Matthiessen's rule in a degenerate electron gas: a two-shell model

Matthiessen's rule predicts the mobility under two scattering mechanisms by adding the reciprocals of the mobilities that each would give alone. A model with two electron energies gives the error of this prediction in closed form, and its leading term equals that of the full Fermi distribution.

Premises and definitions

Electrons of charge −e, mass m and sheet density n occupy one parabolic, isotropic, spin-degenerate two-dimensional subband. The energy E is measured from the subband edge, and the Fermi energy is E_F = πħ²n/m. The electric field is weak and there is no magnetic field.

Two independent elastic mechanisms have transport times τ₁(E) and τ₂(E), which do not depend on temperature. Their rates γᵢ = 1/τᵢ add at each energy: γ = 1/τ = γ₁ + γ₂. The linearised Boltzmann equation then gives the mobility

μ = (e/m) ∫₀^∞ (E/E_F) τ(E) (−∂f/∂E) dE,   (1)

where f is the Fermi function at temperature T. At fixed density ∫₀^∞ f dE = E_F, so integration by parts shows that the weight multiplying τ has unit area. Putting τ₁ or τ₂ in place of τ, at the same n and T, gives the single-mechanism mobilities μ₁ and μ₂. The rule and its relative error δ are

1/μ_M = 1/μ₁ + 1/μ₂,   δ = μ_M/μ − 1.   (2)

At E = E_F we define the total rate Γ, the share p = γ₁/Γ of mechanism 1, and the exponents rᵢ = d ln τᵢ/d ln E.

The thermal window −∂f/∂E is symmetric about the chemical potential, k_BT ln[exp(E_F/k_BT) − 1]. Apart from terms that vanish exponentially as T → 0, the window has unit area, mean E_F and variance (π²/3)(k_BT)². Its relative width is therefore

s = (π/√3) k_BT/E_F.   (3)

The two-shell model

If the window is collapsed onto one energy shell, (1) becomes μ = e/(mγ). The reciprocal mobilities then add and δ = 0, so at least two shells are needed to show an error.

Replace the window by two sharp shells, each of area 1/2, at E₊ = E_F(1 + s) and E₋ = E_F(1 − s), with s < 1. This choice reproduces the area, mean and variance. The factor E/E_F in (1) gives the shells the weights w₊ = (1 + s)/2 and w₋ = (1 − s)/2.

Call the rates on the two shells a₊, a₋ for mechanism 1 and b₊, b₋ for mechanism 2, with totals γ₊ = a₊ + b₊ and γ₋ = a₋ + b₋. The shells conduct in parallel, so μ₁ = (e/m)(w₊/a₊ + w₋/a₋), and likewise for μ₂ and μ. With the abbreviations

A = w₊a₋ + w₋a₊,   B = w₊b₋ + w₋b₊,

the three mobilities are

μ₁ = (e/m) A/(a₊a₋),
μ₂ = (e/m) B/(b₊b₋),
μ = (e/m) (A + B)/(γ₊γ₋).   (4)

The part of the reciprocal mobility that the rule misses follows by subtraction:

(e/m)(1/μ − 1/μ_M) = γ₊γ₋/(A + B) − a₊a₋/A − b₊b₋/B.

Over the common denominator AB(A + B), the numerator factors into (a₊B − b₊A)(b₋A − a₋B). These factors equal w₊D and w₋D, where D = a₊b₋ − a₋b₊. Multiplying by mμ/e gives the solution of the model:

η = 1 − μ/μ_M = w₊w₋D²/(ABγ₊γ₋),   δ = η/(1 − η).   (5)

Since η is a square times a positive factor and μ is positive, 0 ≤ η < 1. The rule thus overestimates the mobility unless D = 0, which means that the two mechanisms have the same rate ratio on both shells.

Power-law rates

Now let τᵢ be proportional to E raised to the power rᵢ, so that

a₊ = pΓ(1 + s)^(−r₁),   b₊ = (1 − p)Γ(1 + s)^(−r₂),

with s replaced by −s for the lower shell. Then

D = −2p(1 − p)Γ² (1 − s²)^(−(r₁ + r₂)/2) sinh[(r₁ − r₂) artanh s].

For r₁ = 1 and r₂ = 0, for example, (5) reduces to

η = p(1 − p)s²(1 − s²)/{(1 + s²)[1 − (1 − p)²s²]}.

For any exponents and small s, D approaches −2p(1 − p)Γ²(r₁ − r₂)s. At the same time w₊w₋ → 1/4, A → pΓ, B → (1 − p)Γ and γ₊γ₋ → Γ². Reversing the sign of s exchanges the shells, so δ is even in s, and

δ = p(1 − p)(r₁ − r₂)² s² + O(s⁴).   (6)

The general statement

Return to the full window in (1). Let the rates be positive and smooth near E_F, and let Eτᵢ be integrable at the subband edge and grow no faster than a power of E. Write x = E/E_F, and let primes denote derivatives with respect to x at x = 1. The Sommerfeld expansion gives

mμ/e = τ + (s²/2)(xτ)″ + O(s⁴).

Substituting τ = 1/γ and inverting,

e/(mμ) = γ + s²(γ′ + γ″/2 − γ′²/γ) + O(s⁴),

with all quantities taken at E_F. The same expansion holds for each mechanism alone. Terms linear in the rate add, so they cancel in 1/μ − 1/μ_M, and the term γ′²/γ remains. With γᵢ′ = −rᵢγᵢ,

(e/m)(1/μ − 1/μ_M) = s²Γ{pr₁² + (1 − p)r₂² − [pr₁ + (1 − p)r₂]²} + O(s⁴).

The expression in braces equals p(1 − p)(r₁ − r₂)². Dividing by e/(mμ_M) = Γ + O(s²) and inserting (3) gives, to leading order,

δ ≈ p(1 − p)(r₁ − r₂)² (π²/3)(k_BT/E_F)².   (7)

This is the two-shell result (6). Because the curvatures γᵢ″ cancel, the local exponents at E_F suffice, and the rates need not be pure power laws. For fixed exponents and s, the leading error is largest at p = 1/2.

The fourth central moment of x is s⁴ for the two shells and (21/5)s⁴ for the Fermi window. The two treatments therefore share the s² term and can differ from order s⁴ onward.

A dilute GaN gas with two kinds of charged defect

Take n = 10¹² cm⁻² and T = 10 K. The model gas has zero thickness and an assumed mass of 0.2 free-electron masses. It lies in a uniform dielectric with κ = 10.4, the compiled static value for GaN along c at 300 K (Ioffe Institute), which the model applies in all directions and at all temperatures.

The scatterers are two uncorrelated sheets of randomly placed, singly charged defects. Mechanism 1 is a remote sheet with an assumed density N₁ = 10¹² cm⁻² at an assumed distance d₁ = 10 nm. Mechanism 2 lies in the plane of the gas (d₂ = 0), with an assumed density N₂ = 5 × 10⁹ cm⁻². The results below belong to this model.

We use Thomas–Fermi screening with the constant wave number q_s = me²/(2πε₀κħ²). At wave-vector transfer q, one defect at distance d has a potential of magnitude (πħ²/m) exp(−qd)/(1 + q/q_s). The Born approximation gives

γᵢ = (πħNᵢ/m) ∫₀^π (1 − cos θ) exp(−2qdᵢ)/(1 + q/q_s)² dθ,   (8)

where θ is the scattering angle, q = 2k sin(θ/2) and k = √(2mE)/ħ. At fixed angle q is proportional to √E. Differentiating (8) therefore gives rᵢ as the average of qdᵢ + q/(q + q_s), weighted by the integrand.

With E_F = 12.0 meV and q_s = 0.727 nm⁻¹, the values at the Fermi energy are

Γ = 224 ns⁻¹,   p = 0.483,   r₁ = 1.57,   r₂ = 0.355.

The model continues each rate away from E_F as a power law with these values. At 10 K the width is s = 0.131, and the shells are:

Shell | E (meV) | Weight w | Rate a (ns⁻¹) | Rate b (ns⁻¹)
Lower | 10.41 | 0.4347 | 134.9 | 121.8
Upper | 13.53 | 0.5653 | 89.21 | 111.0

Equation (4) gives μ₁ = 8.407 × 10⁴ cm²/(V s) and μ₂ = 7.616 × 10⁴ cm²/(V s). The rule predicts μ_M = 3.996 × 10⁴ cm²/(V s), whereas the two shells carry μ = 3.972 × 10⁴ cm²/(V s). The overestimate is 0.600 %.

The next table compares δ from the leading term (7), from the two-shell solution (5), and from numerical integration of (1) over the full Fermi window with the same power laws.

T (K) | s | Leading term (%) | Two shells (%) | Fermi integral (%)
2.5 | 0.0326 | 0.03953 | 0.03940 | 0.03937
5 | 0.0653 | 0.1581 | 0.1561 | 0.1557
10 | 0.131 | 0.6324 | 0.6004 | 0.5949
20 | 0.261 | 2.530 | 2.056 | 2.000

At all four temperatures the leading term lies above the Fermi integral, and the two-shell value is closer to that integral than the leading term is. From 2.5 K to 5 K the gap between the leading term and the integral grows by a factor of 15.9, against 16 for a pure s⁴ remainder.

How far in temperature do the two approximations follow the full Fermi integral? The plot shows δ against T from all three treatments for the model gas, with E_F = 12.0 meV, p = 0.483, r₁ = 1.57 and r₂ = 0.355 held fixed. The curves merge at low temperature and separate as the window widens: at 20 K the leading term is 1.26 times the Fermi integral, while the two-shell value is only 1.03 times that integral.

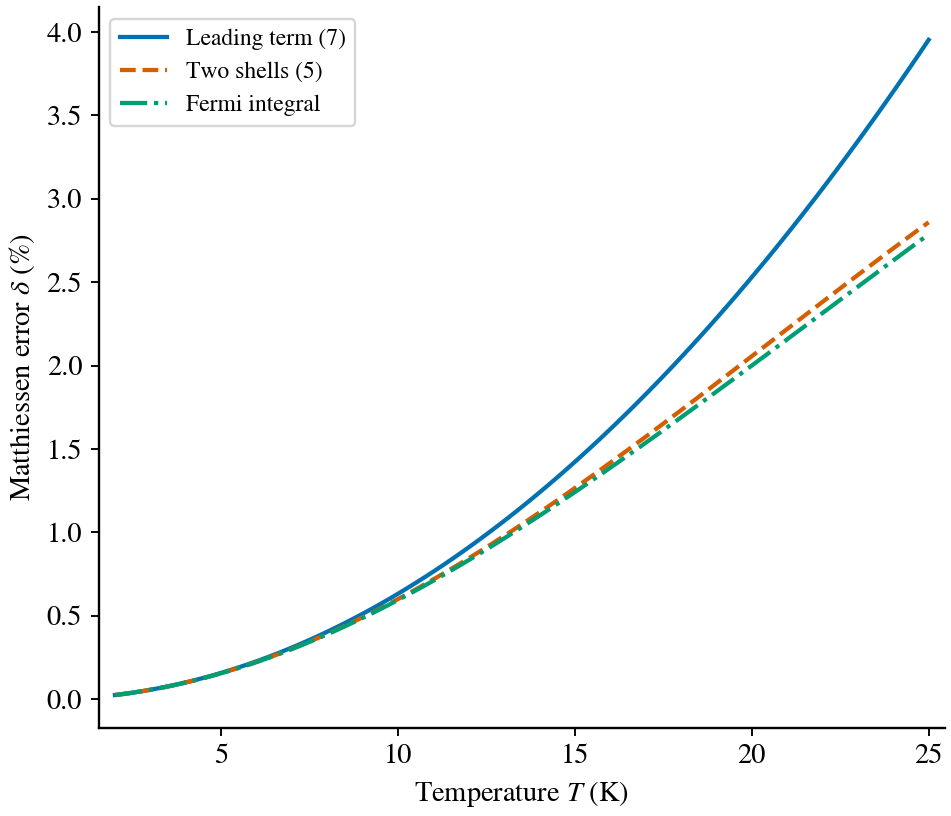

Consequence for separating mechanisms

Suppose μ and μ₁ are known and the second mechanism is extracted as 1/μ − 1/μ₁. By (2), this difference equals 1/μ₂ + δ/μ_M, so the whole Matthiessen error is assigned to mechanism 2. Its reciprocal mobility comes out too large by the fraction δμ₂/μ_M, which is p(r₁ − r₂)²s² to leading order. Since 1/μ₂ is proportional to N₂, the inferred defect density is too high by the same fraction. For the model gas at 10 K, the leading term gives 1.22 % and the Fermi integral gives 1.13 %.